\section*{At what thickness does a partly relaxed InGaN cap on p-GaN gather holes?}

\textbf{Question.} I am modelling a metal contact on an In$_{0.20}$Ga$_{0.80}$N cap of thickness $t$ on Ga-polar p-GaN. The $z$ axis points along the polar $+c$ direction, towards the Ga face, with the lower interface at $z=0$ and the metal at $z=t$. Polarisations and fields are $z$ components, and $q$ is the elementary charge. The following parameters are assumed, so all results belong to this model:
\begin{itemize}
\item cap permittivity $\varepsilon=10\,\varepsilon_0$;
\item metal--cap hole barrier $\phi_{Bp}=1.5$ V, defined by $q\phi_{Bp}=E_F-E_v(t)$, with $E_F$ the Fermi level and $E_v$ the cap valence edge;
\item spontaneous polarisation of the cap minus that of GaN, $\Delta P_{\rm sp}=0.005$ C/m$^2$;
\item piezoelectric polarisation of the fully strained cap, $P_0=0.025$ C/m$^2$;
\item fraction of the misfit strain that has relaxed, $r=0.6$.
\end{itemize}
Does a cap of 6 nm gather holes at the lower interface?

\textbf{My attempt, which is wrong.} I take the magnitude of the negative interface charge to be
\begin{equation}
\sigma_{\rm w}=\Delta P_{\rm sp}+P_0=0.0300\ \mathrm{C/m^2}.
\label{eq:wrongcharge}
\end{equation}
Its field $\sigma_{\rm w}/\varepsilon$ uses up the barrier over the thickness
\begin{equation}
t_{\rm w}=\frac{\varepsilon\phi_{Bp}}{\sigma_{\rm w}}=4.43\ \mathrm{nm}.
\label{eq:wrongt}
\end{equation}
My cap is thicker than this, so holes screen the excess charge, with sheet density
\begin{equation}
p_{\rm w}=\frac{1}{q}\left(\sigma_{\rm w}-\frac{\varepsilon\phi_{Bp}}{t}\right)=4.91 \times 10^{12}\ \mathrm{cm^{-2}}.
\label{eq:wrongp}
\end{equation}
Which line fails, and by how much?

\section*{Answer}

Your cap gathers no holes, because its critical thickness is 8.85 nm, twice your value.

\subsection*{The symptom}

The relaxation $r$ appears nowhere in your result, so you would get the same threshold for $r=1$. Such a cap is unstrained and has no piezoelectric polarisation. Its remaining charge, of magnitude $\Delta P_{\rm sp}$, produces across $t_{\rm w}$ a potential drop of $\Delta P_{\rm sp}t_{\rm w}/\varepsilon=0.250$ V. That falls short of the 1.5 V needed to bring the valence edge to the Fermi level, contradicting Eq.~\eqref{eq:wrongt}.

\subsection*{The faulty line}

Equation~\eqref{eq:wrongcharge} uses the charge of a fully strained cap for a partly relaxed one. Let $a_0$ be the lattice constant of the free alloy and $a_{\rm G}$ that of the unstrained GaN beneath it. By the definition of $r$, the cap has the in-plane lattice constant $a=a_{\rm G}+r(a_0-a_{\rm G})$, and hence the strain
\begin{equation}
\frac{a-a_0}{a_0}=(1-r)\,\frac{a_{\rm G}-a_0}{a_0}.
\end{equation}
In linear piezoelectricity the strain-induced polarisation is therefore $(1-r)P_0$, while the spontaneous part is unchanged. Integrating the bound charge density $-dP/dz$ across the interface gives
\begin{equation}
\sigma_{\rm pol}=P_{\rm GaN}-P_{\rm cap}=-\left[\Delta P_{\rm sp}+(1-r)P_0\right].
\label{eq:charge}
\end{equation}
Here $|\sigma_{\rm pol}|=0.0150$ C/m$^2$, half of $\sigma_{\rm w}$. Halving the charge takes more than half relaxation because $\Delta P_{\rm sp}$ survives.

\subsection*{The mended derivation}

The premises are these:
\begin{itemize}
\item The contact is at zero bias, and states are filled as at zero temperature.
\item The space charge of the GaN, acceptors included, is neglected, so the field just below the interface is zero.
\item The cap is uniformly strained and has no dopant or defect charge; $r$, $\varepsilon$ and $\phi_{Bp}$ are held fixed as $t$ varies.
\item Holes form a thin sheet on the cap side of $z=0$, without confinement energy. Their density of states is taken large enough to pin the valence edge at $E_F$ once they are present.
\end{itemize}

For a hole sheet density $p_s$, Gauss's law gives the uniform field $F$ in the cap:
\begin{equation}
\varepsilon F=\sigma_{\rm pol}+qp_s=-\left(|\sigma_{\rm pol}|-qp_s\right).
\end{equation}
Without holes $F$ is negative, pointing from the metal to the interface. The valence edge is an electron energy, so $dE_v/dz=qF$, and it rises from the metal towards the interface. Integration from $0$ to $t$ yields
\begin{equation}
E_F-E_v(0)=q\phi_{Bp}-\frac{qt}{\varepsilon}\left(|\sigma_{\rm pol}|-qp_s\right).
\label{eq:edge}
\end{equation}
The edge reaches the Fermi level when the right side vanishes with $p_s=0$, at the critical thickness
\begin{equation}
t_c=\frac{\varepsilon\phi_{Bp}}{|\sigma_{\rm pol}|}
=\frac{\varepsilon\phi_{Bp}}{\Delta P_{\rm sp}+(1-r)P_0}
=8.85\ \mathrm{nm}.
\label{eq:tc}
\end{equation}
For $t<t_c$ there are no holes, and the edge lies $q\phi_{Bp}(1-t/t_c)$ below $E_F$. For $t>t_c$ the edge is pinned, and Eq.~\eqref{eq:edge} gives
\begin{equation}
p_s=\frac{1}{q}\left(|\sigma_{\rm pol}|-\frac{\varepsilon\phi_{Bp}}{t}\right)
=\frac{|\sigma_{\rm pol}|}{q}\left(1-\frac{t_c}{t}\right).
\label{eq:ps}
\end{equation}
Your Eqs.~\eqref{eq:wrongt} and \eqref{eq:wrongp} thus have the right form, and inherit their error from Eq.~\eqref{eq:wrongcharge}.

\subsection*{The size of the error}

Equations~\eqref{eq:wrongt} and \eqref{eq:tc} give the relative error of the threshold,
\begin{equation}
\frac{t_{\rm w}-t_c}{t_c}=-\frac{rP_0}{\Delta P_{\rm sp}+P_0},
\end{equation}
which is $-1/2$ for your parameters. The table compares the two calculations for your cap and for one thicker than $t_c$.

\begin{center}
\begin{tabular}{lcc}
Quantity & Wrong attempt & Mended \\
\hline
Charge magnitude (C/m$^2$) & $0.0300$ & $0.0150$ \\
Critical thickness (nm) & $4.43$ & $8.85$ \\
$E_F-E_v(0)$ at 6 nm (eV) & $0$ & $0.484$ \\
Hole density at 6 nm (cm$^{-2}$) & $4.91 \times 10^{12}$ & $0$ \\
Hole density at 12 nm (cm$^{-2}$) & $1.18 \times 10^{13}$ & $2.45 \times 10^{12}$ \\
\end{tabular}
\end{center}

Between 4.43 nm and 8.85 nm the attempt predicts a hole sheet where the model has none. Above $t_c$, subtracting Eq.~\eqref{eq:ps} from Eq.~\eqref{eq:wrongp} leaves an excess that is independent of thickness,
\begin{equation}
p_{\rm w}-p_s=\frac{rP_0}{q}=9.36 \times 10^{12}\ \mathrm{cm^{-2}},
\end{equation}
which is the piezoelectric charge lost by relaxation, counted as holes. At 12 nm this makes the predicted density too large by a factor of 4.81.

The hole sheet density is plotted against cap thickness for the attempt, Eq.~\eqref{eq:wrongp}, and for the mended result, Eq.~\eqref{eq:ps}, with $r=0.6$, $\phi_{Bp}=1.5$ V and the other parameters held fixed. Each curve is zero up to its own threshold, and your cap of 6 nm lies between the two thresholds, where only the attempt gives holes. Above $t_c$ the curves rise together, a constant 9.36 × 10¹² cm$^{-2}$ apart.

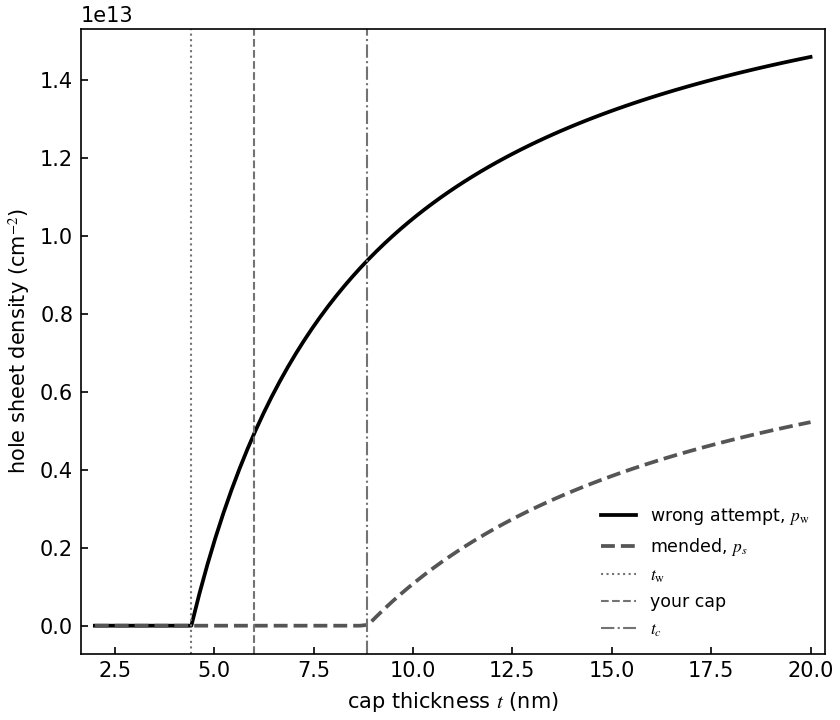

